\section*{Why does the electron density of an oxygen-doped AlGaN model stop rising when every donor can form a DX centre?}

I am modelling an Al$_{0.5}$Ga$_{0.5}$N layer doped with oxygen at 300 K. In my model each oxygen atom sits on a nitrogen site and is a donor. It can give its extra electron to the conduction band and become $d^+$, or it can bind two electrons, relax, and become $DX^-$. The neutral state is left out. With donor density $N_D$ and free-electron density $n$, the relation I want to understand is
\begin{equation}
n\left(1+\frac{n^2}{n_0^2}\right)=N_D\left(1-\frac{n^2}{n_0^2}\right),
\label{law}
\end{equation}
where $n_0$ is the electron density with the Fermi level at the $(+/-)$ transition level.

What is the smallest model that gives this relation exactly? Why does $n$ approach $n_0$ instead of growing with $N_D$? And what changes if the neutral state is put back?

\section*{Answer}

One donor site with two states is enough. The site is either empty or holds a pair of electrons, and it exchanges electrons with a conduction band. The pair turns a donor of charge $+1$ into a centre of charge $-1$. At high doping, charge neutrality forces nearly equal numbers of the two, and equal numbers mean that the Fermi level sits at the $(+/-)$ level. That fixes $n$ at $n_0$.

\subsection*{The two-state donor}

Energies are those of electrons, $\mu$ is the Fermi level, $E_c$ is the conduction-band edge, and $e>0$ is the elementary charge. The premises are thermal equilibrium, independent donors, a uniform layer, no holes and, for now, no acceptors.

The empty donor has energy zero and charge $+e$. The donor with a pair has energy $2E_\pm$, including the energy of lattice relaxation, and charge $-e$. Each state has statistical weight one. The grand partition function of the site is therefore
\begin{equation}
Z_2=1+e^{2(\mu-E_\pm)/k_BT}.
\label{Z2}
\end{equation}
The two terms are equal at $\mu=E_\pm$, so $E_\pm$ is the $(+/-)$ transition level.

The conduction band is parabolic with effective mass $m^*$ and spin degeneracy two. With Boltzmann statistics,
\begin{equation}
n=N_c\,e^{(\mu-E_c)/k_BT},\qquad
N_c=2\left(\frac{2\pi m^*k_BT}{h^2}\right)^{3/2}.
\label{band}
\end{equation}
Setting $\mu=E_\pm$ gives the reference density
\begin{equation}
n_0=N_c\,e^{-\Delta/k_BT},\qquad \Delta=E_c-E_\pm .
\label{n0}
\end{equation}
Dividing the two densities gives $n/n_0=e^{(\mu-E_\pm)/k_BT}$. I call this ratio $x$. The partition function becomes $Z_2=1+x^2$, and the densities of the two kinds of centre are
\begin{equation}
N_+=\frac{N_D}{1+x^2},\qquad N_-=\frac{N_Dx^2}{1+x^2}.
\label{pops}
\end{equation}
The square is the mark of the pair: two electrons enter the centre together, so the Fermi level enters the exponent twice.

Charge neutrality is $n+N_-=N_+$. Inserting the populations gives
\begin{equation}
n=N_D\,\frac{1-x^2}{1+x^2}.
\label{neutral}
\end{equation}
Multiplying by $1+x^2$ and writing $x=n/n_0$ reproduces \eqref{law}. No approximation was made after the premises were set, so the relation is exact for this model.

\subsection*{Closed solution}

Let $d=N_D/n_0$. The relation between doping and electron density is
\begin{equation}
d=\frac{x(1+x^2)}{1-x^2},\qquad 0<x<1.
\label{inverse}
\end{equation}
A positive $d$ requires $x<1$, so $n$ stays below $n_0$. The derivative is
\begin{equation}
\frac{dn}{dN_D}=\frac{(1-x^2)^2}{1+4x^2-x^4},
\label{slope}
\end{equation}
which is positive for $0<x<1$. As $x$ runs from 0 to 1, $d$ runs from 0 to infinity. Each doping level thus has one physical solution.

To obtain $n$ from $N_D$, solve the cubic
\begin{equation}
x^3+dx^2+x-d=0.
\label{cubic}
\end{equation}
The shift $x=y-d/3$ removes the quadratic term. For $d^2\le(11+5\sqrt5)/2$, Cardano's formula gives
\begin{align}
C&=\left[\frac{d(18-d^2)}{27}+\sqrt{\frac{1+11d^2-d^4}{27}}\right]^{1/3},\nonumber\\
x&=C-\frac{3-d^2}{9C}-\frac d3 .
\label{cardano}
\end{align}
For larger $d$ the cubic has three real roots. Exactly one is positive, by the monotonic relation \eqref{inverse}, and it is the largest:
\begin{equation}
x=\frac{2\sqrt{d^2-3}}{3}\cos\left[\frac13\arccos\frac{d(18-d^2)}{(d^2-3)^{3/2}}\right]-\frac d3 .
\label{trig}
\end{equation}

One point can be checked by hand. Put $x=1/2$ in \eqref{inverse}. Then $d=5/6$, so a doping of $5n_0/6$ gives $n=n_0/2$. At that point \eqref{slope} equals $9/31$: of 31 further donors, in the sense of the derivative, 9 electrons appear in the band.

\subsection*{The two limits}

For $x\ll1$, expanding \eqref{inverse} gives $d=x+2x^3+\dots$, and inverting the series gives
\begin{equation}
n= N_D\left(1-\frac{2N_D^2}{n_0^2}+\dots\right),\qquad N_D\ll n_0 .
\label{low}
\end{equation}
Almost every donor then supplies one electron.

For high doping, split off the pole at $x=1$:
\begin{equation}
d=\frac{1}{1-x}-\frac{1+x+x^2}{1+x}.
\label{pole}
\end{equation}
The second term tends to $3/2$, so to leading order $1-x=1/d$, and
\begin{equation}
n= n_0\left(1-\frac{n_0}{N_D}+\dots\right),\qquad N_D\gg n_0 .
\label{high}
\end{equation}
This is the saturation.

The added atoms have not become inactive. Neutrality together with $N_++N_-=N_D$ gives
\begin{equation}
N_+=\frac{N_D+n}{2},\qquad N_-=\frac{N_D-n}{2}.
\label{half}
\end{equation}
Once $n$ is pinned near $n_0$, a further pair of donors becomes one $d^+$ and one $DX^-$. The electron released by the first is held by the second. The total density of charged centres remains $N_D$ and keeps growing while $n$ does not.

\subsection*{Numbers for the model}

I take an assumed effective mass $m^*=0.3\,m_e$ and an assumed depth $\Delta=0.12$ eV. These are model parameters, so the densities below belong to the model and are not measured properties of the alloy. At 300 K the thermal energy is 25.9 meV, and \eqref{band} and \eqref{n0} give

\begin{itemize}
\item $N_c=4.12 \times 10^{18}\ \mathrm{cm^{-3}}$,
\item $n_0=3.98 \times 10^{16}\ \mathrm{cm^{-3}}$.
\end{itemize}

The table uses \eqref{cardano} for the first two rows and \eqref{trig} for the last two. Its last column includes the neutral state, which is treated in the next section.

\begin{center}
\begin{tabular}{ccccc}
$N_D$ (cm$^{-3}$) & $n$ (cm$^{-3}$) & $n/N_D$ & $n/n_0$ & $n/n_0$, with $d^0$\\
\hline
$1.0 \times 10^{16}$ & $9.02 \times 10^{15}$ & $0.902$ & $0.2269$ & $0.2253$\\
$1.0 \times 10^{17}$ & $2.94 \times 10^{16}$ & $0.294$ & $0.7389$ & $0.7353$\\
$1.0 \times 10^{18}$ & $3.83 \times 10^{16}$ & $0.0383$ & $0.9624$ & $0.9617$\\
$1.0 \times 10^{19}$ & $3.96 \times 10^{16}$ & $0.00396$ & $0.9960$ & $0.9960$
\end{tabular}
\end{center}

The last tenfold increase in doping raises the electron density of the two-state model by 3.5\,\%. In the last row the Fermi level lies 0.10 meV below $E_\pm$.

\subsection*{Putting the neutral state back}

Now let the site be one orbital with two spin directions. It has four states: empty, spin up, spin down and paired. One electron has energy $\varepsilon$, and the pair has energy $2\varepsilon+U$. Here $U$ is an effective interaction that includes relaxation. The reaction
\begin{equation}
2d^0\longrightarrow d^++DX^-
\label{reaction}
\end{equation}
changes the energy by $U$, so a negative $U$ favours the two charged centres. The pair energy is again $2E_\pm$, hence $E_\pm=\varepsilon+U/2$. With $U=-|U|$ the partition function is
\begin{equation}
Z_4=1+2\delta x+x^2,\qquad \delta=e^{-|U|/2k_BT}.
\label{Z4}
\end{equation}
The middle term belongs to the two neutral states. They carry no charge, so they enter the normalisation and leave the numerator of the mean charge unchanged:
\begin{equation}
n=N_D\,\frac{1-x^2}{1+2\delta x+x^2}.
\label{full}
\end{equation}

This tells you what ``negligible neutral population'' means. Since $2x\le1+x^2$, the neutral fraction obeys
\begin{equation}
f_0=\frac{2\delta x}{1+2\delta x+x^2}\le\frac{\delta}{1+\delta}.
\label{bound}
\end{equation}
Equality holds at $x=1$, which is the saturated end. Relation \eqref{law} follows in the limit $\delta\to0$, that is, $|U|\gg k_BT$.

The error in $n$ can be bounded too. At a fixed $x$, \eqref{full} needs more donors than \eqref{neutral} by the factor $1+2\delta x/(1+x^2)$, which lies between 1 and $1+\delta$. From \eqref{inverse},
\begin{equation}
\frac{d\ln d}{d\ln x}=1+\frac{2x^2}{1+x^2}+\frac{2x^2}{1-x^2}\ge1,
\label{log}
\end{equation}
so a relative change of doping produces at most the same relative change of $n$. At equal $N_D$ the densities $n_2$ of the two-state model and $n_4$ of the four-state model therefore satisfy
\begin{equation}
1\le\frac{n_2}{n_4}\le1+\delta .
\label{compare}
\end{equation}
For an assumed $U=-0.2$ eV, $\delta=0.0209$. The last column of the table was obtained from the root of \eqref{full} between 0 and 1.

The plateau itself is not moved by the neutral state. As $N_D\to\infty$ with $n$ bounded by $n_0$, the right side of \eqref{full} stays finite when $x\to1$, for any fixed $\delta$. The neutral state changes the approach to the plateau, not its height.

\subsection*{Why the pair state is essential}

Remove the paired state from the four-state site and keep the neutral one. Define $n_1=N_ce^{(\varepsilon-E_c)/k_BT}$. The ratio of neutral to ionised donors is $2n/n_1$, and neutrality is $n=N_+$. Hence
\begin{equation}
n\left(1+\frac{2n}{n_1}\right)=N_D,\qquad
n=\frac{n_1}{4}\left(\sqrt{1+\frac{8N_D}{n_1}}-1\right).
\label{ordinary}
\end{equation}
For $N_D\gg n_1$ this grows as $\sqrt{n_1N_D/2}$ within Boltzmann statistics. It has no plateau. A neutral donor withholds its own electron, whereas a $DX^-$ centre also takes the electron of another donor. That second electron creates the ceiling.

How does the electron density respond to doping when the same donor can or cannot bind a pair? The figure shows $n$ against $N_D$ for the four-state site and for the site without its paired state, both at 300 K with $m^*=0.3\,m_e$, $\Delta=0.12$ eV and $\varepsilon=E_\pm+|U|/2$, where $|U|=0.2$ eV. The curves run together at low doping and separate as $n$ nears $n_0$: with the pair state $n$ levels off there, and without it $n$ keeps rising.

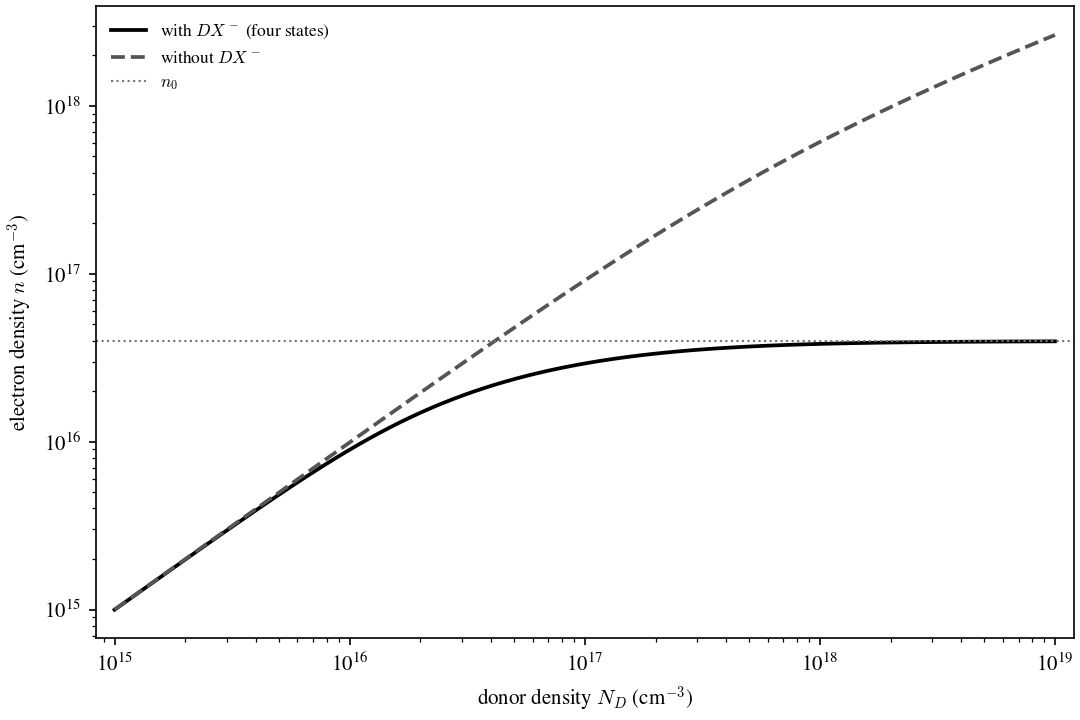

\subsection*{How general is the ceiling?}

\textbf{Band statistics.} Equation \eqref{neutral} can be written without the Boltzmann relation as
\begin{equation}
n(\mu)=N_D\tanh\frac{E_\pm-\mu}{k_BT}.
\label{tanh}
\end{equation}
Let $n(\mu)$ be any positive, continuous and increasing function that is finite at $E_\pm$. A solution has $\mu<E_\pm$, so $n(\mu)<n(E_\pm)$. Dividing by $N_D$ and letting $N_D\to\infty$ makes the hyperbolic tangent vanish. Thus $\mu\to E_\pm$ and $n\to n(E_\pm)$. The ceiling survives, while the cubic form \eqref{law} needs Boltzmann statistics. For the parameters above, the Fermi--Dirac integral of the parabolic band gives $n(E_\pm)=3.96 \times 10^{16}\ \mathrm{cm^{-3}}$. The Boltzmann value is higher by 0.34\,\%.

\textbf{Statistical weights.} Suppose $d^+$ has weight $g_+$ and $DX^-$ has weight $g_-$, and the pair energy is $2E_p$. Equal populations then occur at
\begin{equation}
E_\pm=E_p-\frac{k_BT}{2}\ln\frac{g_-}{g_+}.
\label{weights}
\end{equation}
With this $E_\pm$ in \eqref{n0}, relation \eqref{law} keeps its form. The transition level must be the level of equal populations, not simply half the pair energy.

\textbf{Acceptors.} Add a density $N_A$ of acceptors that are all negatively charged. Neutrality becomes
\begin{equation}
n+N_A=N_D\,\frac{1-x^2}{1+x^2},
\label{acceptor}
\end{equation}
and a solution with $n>0$ requires $N_D>N_A$. For large $N_D$,
\begin{equation}
n= n_0\left(1-\frac{n_0+N_A}{N_D}+\dots\right).
\label{acclimit}
\end{equation}
The ceiling is again $n_0$, approached more slowly. With an assumed $N_A=5.0 \times 10^{16}\ \mathrm{cm^{-3}}$ and the doping of the third table row, the two-state model gives $n/n_0=0.9170$ instead of 0.9624.

\textbf{Temperature.} If $m^*$ and $\Delta$ do not depend on temperature, the ceiling varies as $T^{3/2}e^{-\Delta/k_BT}$. At 400 K the same model has $n_0=1.95 \times 10^{17}\ \mathrm{cm^{-3}}$. A sample with $N_D\gg n_0$ follows this activated law, and a sample with $N_D\ll n_0$ keeps $n$ close to $N_D$.

So the answer to your second question is a matter of counting. More donors can raise $n$ as long as most of them are $d^+$. As $\mu$ approaches $E_\pm$, the donors divide into equal numbers of $d^+$ and $DX^-$, their charges cancel, and $n$ approaches the value set by that Fermi level. To raise the ceiling at fixed temperature and band mass in this model, reduce $\Delta$; adding donors brings $n$ closer to the ceiling but does not lift it.